Student: Every orbital of an unrestricted determinant has a definite spin, up or down. If I count the ups and the downs, don't I already know the total spin? What is left to calculate?

Lecturer: Counting gives the z component. The expectation value of S² also depends on how the spatial orbitals of the two spins overlap, and we can derive how. Conventions first. Spin is measured in units of ħ, so the operator S² has eigenvalues S(S + 1). The one-electron spin functions α and β are orthonormal, with

sz α = ½α,   sz β = −½β,
s₊β = α,   s₊α = 0,   s₋α = β,   s₋β = 0,

where s± = sx ± i sy. The operators Sx, Sy, Sz and S± are the sums of these over all N electrons, and S² = Sx² + Sy² + Sz². A bracket ⟨f|g⟩ is antilinear in f, and ‖f‖² = ⟨f|f⟩.

Student: And what do you assume about the state?

Lecturer: Three things. First, it is a single Slater determinant Φ of N spin orbitals, with the prefactor 1/√(N!). Second, the spins are collinear: N↑ of the spin orbitals have the form aᵢ(r)α and N↓ have the form bⱼ(r)β, with one spin axis for all of them. We orient that axis so that N↑ ≥ N↓. Third, the aᵢ are orthonormal among themselves, and so are the bⱼ. The orbitals may be complex. No condition is placed on the overlaps between the two sets,

Oᵢⱼ = ⟨aᵢ|bⱼ⟩ = ∫ aᵢ*(r) bⱼ(r) d³r,

which form a matrix O with N↑ rows and N↓ columns. That freedom is what "unrestricted" means.

Student: If aᵢ and bⱼ aren't orthogonal, why should Φ even be normalized?

Lecturer: Because aᵢα and bⱼβ are orthogonal through their spin factors. To turn that into a proof, take two determinants D(f) and D(g), built from any lists of spin orbitals f₁, f₂, … and g₁, g₂, …. Their overlap is the determinant of the matrix of one-electron overlaps:

⟨D(f)|D(g)⟩ = det(⟨fₖ|gₗ⟩).   (1)

To see it, expand both determinants. You get 1/N! times a double sum over permutations p and q, each term being the product of the two signs and N one-electron brackets. For fixed p, reorder the brackets so that the f's stand in their natural order. The g's are then permuted by qp⁻¹, whose sign is the product of the two signs, so the sum over q gives the determinant on the right. The N! choices of p cancel the 1/N!. For Φ with itself the matrix in (1) is the unit matrix, and ⟨Φ|Φ⟩ = 1.

Student: Granted. How does a spin operator act on a whole determinant?

Lecturer: Let T be the sum of the same one-electron operator t over all electrons. T is symmetric in the electrons, so it commutes with antisymmetrization. On a plain product of orbitals it gives N terms, in each of which t acts on one factor. Antisymmetrizing those terms gives

T D(f₁, f₂, …) = D(tf₁, f₂, …) + D(f₁, tf₂, …) + ….   (2)

Take t = sz. Each up orbital returns Φ times ½ and each down orbital returns Φ times −½. Hence

Sz Φ = MΦ,   M = (N↑ − N↓)/2 ≥ 0.

That is your counting argument.

Student: But S² contains products of operators on two different electrons. Rule (2) doesn't cover that.

Lecturer: We can write the part we need as a norm, and then one application of (2) is enough. Multiply out the ladder operators and use the commutator [Sx, Sy] = iSz:

S₋S₊ = (Sx − iSy)(Sx + iSy) = Sx² + Sy² + i[Sx, Sy] = Sx² + Sy² − Sz.

Therefore S² = S₋S₊ + Sz² + Sz. Since S₋ is the adjoint of S₊, the expectation value of S₋S₊ is the squared norm of S₊Φ, and

⟨S²⟩ = M(M + 1) + ‖S₊Φ‖².   (3)

This step holds for any normalized state with Sz eigenvalue M, whether or not it is a determinant.

Now apply (2) with t = s₊. The terms in which s₊ meets an up orbital vanish. Each of the others turns one down spin up and leaves its spatial orbital as it was:

S₊Φ = Φ₁ + Φ₂ + …,   (4)

with N↓ terms. Here Φⱼ is Φ with bⱼβ replaced by bⱼα in the same position, so no sign arises from reordering.

Student: Then I have N↓ determinants. Why isn't the squared norm simply N↓?

Lecturer: Because Φⱼ need not be normalized. The flipped orbital bⱼα has the same spin as the aᵢα, so the spin factor no longer makes it orthogonal to them. Call the span of the aᵢ the up space, and split bⱼ into its projection on that space and a remainder cⱼ:

bⱼ = Σᵢ Oᵢⱼ aᵢ + cⱼ.

Taking the bracket with any aᵢ shows that ⟨aᵢ|cⱼ⟩ = 0. The pieces on the right are thus mutually orthogonal, and because bⱼ is normalized,

‖cⱼ‖² = 1 − Σᵢ |Oᵢⱼ|².   (5)

A determinant is linear in each of its orbitals. Insert the split into Φⱼ. Each term of the projection produces a determinant that contains some aᵢα twice, and such a determinant is zero. So Φⱼ is unchanged if we replace bⱼα by cⱼα.

Student: So the Pauli principle removes the part of the flipped orbital that is already occupied by up electrons.

Lecturer: Yes. After that replacement, all the spin orbitals in Φⱼ are mutually orthogonal. All have unit norm, with the possible exception of cⱼα. The matrix in (1) is then diagonal, and

⟨Φⱼ|Φⱼ⟩ = ‖cⱼ‖².   (6)

Student: You still have the cross terms. The bⱼ were orthogonal, but their remainders need not be. Doesn't ⟨cⱼ|cₖ⟩ turn up in ⟨Φⱼ|Φₖ⟩?

Lecturer: It is an entry of the overlap matrix, but the determinant of that matrix vanishes. Take j ≠ k. The determinant Φₖ still contains bⱼβ, while Φⱼ has lost it. Compare bⱼβ with every spin orbital in Φⱼ. It is orthogonal to the aᵢα and to cⱼα through spin, and it is orthogonal to the remaining down orbitals by the third premise. The matrix in (1) therefore has a whole column of zeros, and

⟨Φⱼ|Φₖ⟩ = 0   for j ≠ k.   (7)

Equations (4) to (7) give

‖S₊Φ‖² = Σⱼ ‖cⱼ‖² = N↓ − Σᵢⱼ |Oᵢⱼ|².

Put that into (3), and we have the result:

⟨S²⟩ = M(M + 1) + N↓ − Σᵢⱼ |⟨aᵢ|bⱼ⟩|²,   (8)

where i runs over the N↑ occupied up orbitals and j over the N↓ occupied down orbitals. I will write Δ for the excess ⟨S²⟩ − M(M + 1) and call it the spin contamination.

Student: I distrust that lone N↓. S² doesn't care which direction I call up, yet your formula seems to.

Lecturer: Use M + N↓ = N/2. Then (8) becomes

⟨S²⟩ = M² + N/2 − Σᵢⱼ |Oᵢⱼ|².

Exchanging the two spin labels reverses the sign of M and turns O into its adjoint, and neither change affects this expression. In fact no step leading to (8) used N↑ ≥ N↓. We chose that orientation so that M = |M|, which makes M(M + 1) the smallest eigenvalue of S² compatible with the given Sz.

Student: How large can the contamination be?

Lecturer: Read it from (5). The left side is a squared norm, so it is at least 0. The right side is 1 minus a sum of non-negative terms, so it is at most 1. Δ is the sum of N↓ such numbers, and therefore

M(M + 1) ≤ ⟨S²⟩ ≤ M(M + 1) + N↓.   (9)

The upper limit is reached if and only if every Oᵢⱼ is zero, that is, when each down orbital is orthogonal to the whole up space. The lower limit is reached if and only if every cⱼ is zero, that is, when each down orbital lies in the up space.

Student: At the lower limit you have shown that an average equals M(M + 1). An average that matches an eigenvalue doesn't make an eigenfunction.

Lecturer: Here we have more than the average. If Δ = 0, the vector S₊Φ has zero norm and so is zero. Apply S² = S₋S₊ + Sz² + Sz to Φ itself: the first term drops out, leaving S²Φ = M(M + 1)Φ. The determinant is then an eigenfunction with S = M.

Student: Shouldn't that require b₁ = a₁, b₂ = a₂ and so on? I would have compared each down orbital with its partner and dropped the double sum.

Lecturer: Take two electrons of each spin, with b₁ = a₂ and b₂ = a₁. Both diagonal overlaps vanish, yet two spatial orbitals are doubly occupied. The off-diagonal terms supply Σᵢⱼ |Oᵢⱼ|² = 2, and (8) gives zero, while your diagonal sum would give ⟨S²⟩ = 2.

In general, mix the up orbitals among themselves with a unitary matrix U and the down orbitals with a unitary matrix V. Then Φ is multiplied by det U det V, which is a phase, so ⟨S²⟩ has to stay the same. The overlap matrix becomes U†OV, and

Σᵢⱼ |Oᵢⱼ|² = Tr(O†O)

is indeed unchanged, by the cyclic property of the trace.

Student: Then is there no sense in which the orbitals come in pairs?

Lecturer: There is, once you choose U and V. By the singular value decomposition they can be chosen so that U†OV has non-negative numbers dⱼ on its diagonal and zeros elsewhere. Because N↑ ≥ N↓, every down orbital then has one up partner, with overlap dⱼ, and is orthogonal to all the other up orbitals. Equation (5) shows that dⱼ ≤ 1, and (8) reads

⟨S²⟩ = M(M + 1) + Σⱼ (1 − dⱼ²).   (10)

A pair with identical spatial orbitals contributes nothing to Δ, and a pair with orthogonal ones contributes 1. At the lower limit every dⱼ is 1, so in this basis each down orbital does equal its partner, and Φ is a restricted determinant.

Student: What does a nonzero Δ tell me about the spin states that Φ contains?

Lecturer: S² commutes with Sz, so Φ is a sum of orthogonal eigenfunctions of S² that all have the same M. Their spins are S = M, M + 1, …, N/2. Let w(S) be the squared norm of the component with spin S. These weights add up to 1, and

Δ = Σ w(S) [S(S + 1) − M(M + 1)],

with the sum running over S. The square bracket is zero for S = M. For every higher S it is at least (M + 1)(M + 2) − M(M + 1) = 2(M + 1). Hence Δ ≥ 2(M + 1)[1 − w(M)], or

w(M) ≥ 1 − Δ/[2(M + 1)].   (11)

Equality holds when Φ has no component above S = M + 1.

Student: I'd like to see (8) come out of a calculation that doesn't go through the norm of S₊Φ.

Lecturer: Take two electrons, in aα and bβ, with the single overlap O = ⟨a|b⟩. In a product such as ab or αβ, let the first factor belong to electron 1 and the second to electron 2. The singlet spin function is χ₀ = (αβ − βα)/√2, and the triplet spin function with M = 0 is χ₁ = (αβ + βα)/√2. Solve these for αβ and βα and substitute:

Φ = (ab αβ − ba βα)/√2 = ½(ab + ba)χ₀ + ½(ab − ba)χ₁.

The spatial factors have squared norms ‖ab ± ba‖² = 2 ± 2|O|², so

w(0) = (1 + |O|²)/2,   w(1) = (1 − |O|²)/2.

The singlet has S² eigenvalue 0 and the triplet has eigenvalue 2. Thus ⟨S²⟩ = 2w(1) = 1 − |O|², which is (8) with M = 0 and N↓ = 1.

Student: No Hamiltonian has appeared anywhere. What has this to do with spin density functional theory?

Lecturer: In collinear Kohn-Sham theory the up orbitals are eigenfunctions of one Hermitian operator, with potential v↑, and the down orbitals of another, with potential v↓. Each set can be chosen orthonormal, and the equations impose no orthogonality between the sets. With occupation numbers 0 or 1, the Kohn-Sham determinant satisfies our three premises. Those premises are the whole range of validity we have used, so (8) and (9) hold for that determinant whichever exchange-correlation functional produced the orbitals.

Student: The Kohn-Sham determinant is meant to reproduce the spin densities n↑ and n↓ of the interacting state. Doesn't it then reproduce ⟨S²⟩ as well?

Lecturer: That doesn't follow from equal spin densities. In the two-electron example, let a and b be orthogonal, and normalize the singlet and triplet components separately. When you integrate over one electron, the cross terms between ab and ba vanish by orthogonality. Both states then have

n↑(r) = n↓(r) = ½(|a(r)|² + |b(r)|²),

yet one has ⟨S²⟩ = 0 and the other has ⟨S²⟩ = 2. Equation (8) is a statement about the determinant, and matching the densities does not by itself transfer it to the interacting state.

Student: Then give me a determinant with numbers in it.

Lecturer: Take a model of the O₂ molecule with sixteen electrons, N↑ = 8 and N↓ = 8, so that the spin projection is M = 0. The orbitals and their occupations are assumptions of the model, and the numbers we get belong to the model.

Assume eleven real orthonormal spatial functions. Five are σ orbitals. The other six are a bonding π pair u₁, u₂, a second π pair v₁, v₂ of the same symmetry, and an antibonding π* pair g₁, g₂. The labels 1 and 2 refer to two directions perpendicular to the bond: a quarter turn about the bond takes the first member of each pair into the second, and the second into minus the first. Put an electron of each spin into every σ orbital, and occupy the rest as follows.

Up spin:
a₆ = u₁ cos θ + v₁ sin θ
a₇ = u₂ cos θ − v₂ sin θ
a₈ = g₁

Down spin:
b₆ = u₁ cos θ − v₁ sin θ
b₇ = u₂ cos θ + v₂ sin θ
b₈ = g₂

Each set is orthonormal. The angle θ describes the spin polarization of the bonding π shell, and I assume θ = 0.05 rad.

Student: With equal numbers of up and down electrons, which symmetry is broken?

Lecturer: Subtract the squares of the down orbitals from those of the up orbitals:

n↑ − n↓ = g₁² − g₂² + 2 sin(2θ) (u₁v₁ − u₂v₂).

This changes sign under the quarter turn, so the spin density lacks the axial symmetry of the nuclei. For the spin symmetry we need (8). The overlap matrix is already diagonal. The five σ pairs have d = 1, the two bonding π pairs have d = cos²θ − sin²θ = cos 2θ, and the π* pair has d = ⟨g₁|g₂⟩ = 0. Therefore

⟨S²⟩ = 0 + 8 − (5 + 2 cos² 2θ) = 1 + 2 sin² 2θ.

Student: Even at θ = 0 that gives 1, and S(S + 1) = 1 has no integer solution. What state is that?

Lecturer: A superposition, whose weights we can find. At θ = 0 every remainder cⱼ vanishes except c₈ = g₂. So S₊Φ is one determinant with both g₁ and g₂ occupied by up electrons. It has M = 1 and its down orbitals lie in its up space, so it is a pure triplet by the lower limit of (9). Now S₊ commutes with S², and by (3) it annihilates no M = 0 component with S ≥ 1. Any component of Φ with S ≥ 2 would therefore survive in S₊Φ, and there is none. From w(0) + w(1) = 1 and 2w(1) = 1, the determinant at θ = 0 is half singlet and half triplet.

Student: And with the polarization switched on?

Lecturer: At the assumed angle, each bonding π pair has the overlap d = 0.99500 and contributes 1 − d² = 0.00997 in (10). The π* pair contributes 1 and the σ pairs contribute nothing. The squared overlaps add up to 6.9801, and (8) gives

⟨S²⟩ = 8 − 6.9801 = 1.0199.

This lies between the limits 0 and 8 set by (9). The polarization of the bonding shell accounts for 0.0199 of it, and by (11) the singlet weight of this broken-symmetry determinant is at least 0.490.

How far can the polarization of the bonding shell raise ⟨S²⟩? The plot follows ⟨S²⟩ = 1 + 2 sin² 2θ at fixed N↑ = N↓ = 8: the π* pair contributes 1 at every angle, and the two bonding π pairs add little at the assumed θ = 0.05 rad but 1 each at θ = π/4, where their overlaps vanish. Even that maximum, ⟨S²⟩ = 3, stays well below the upper limit 8 of (9), because the five σ pairs contribute nothing.

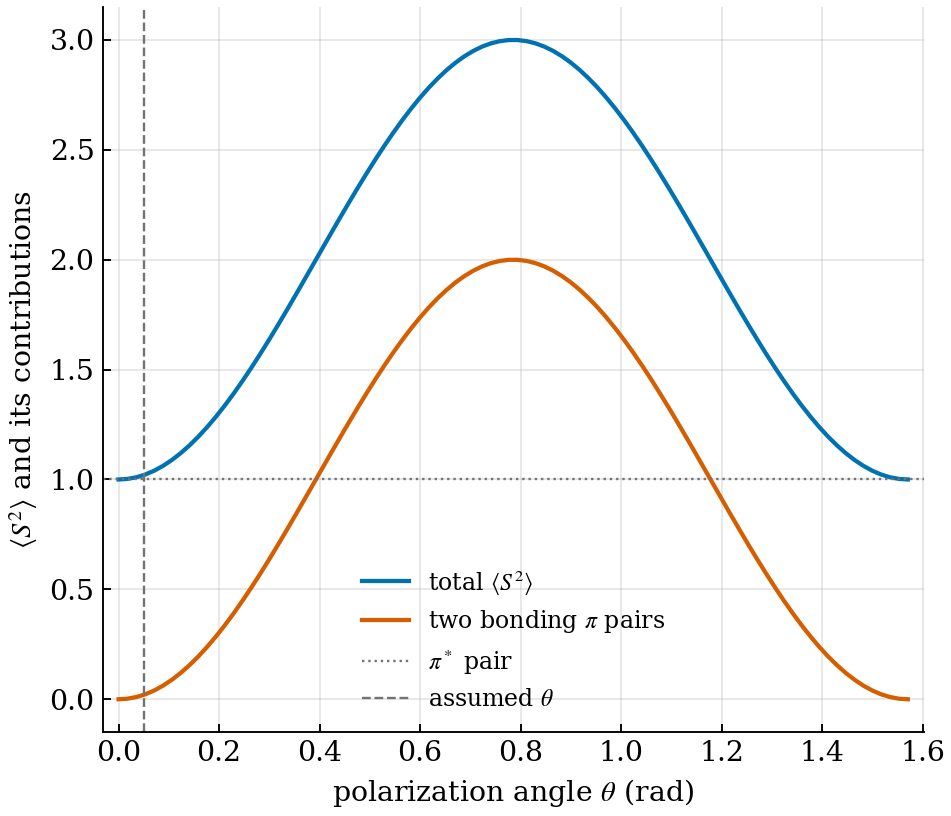

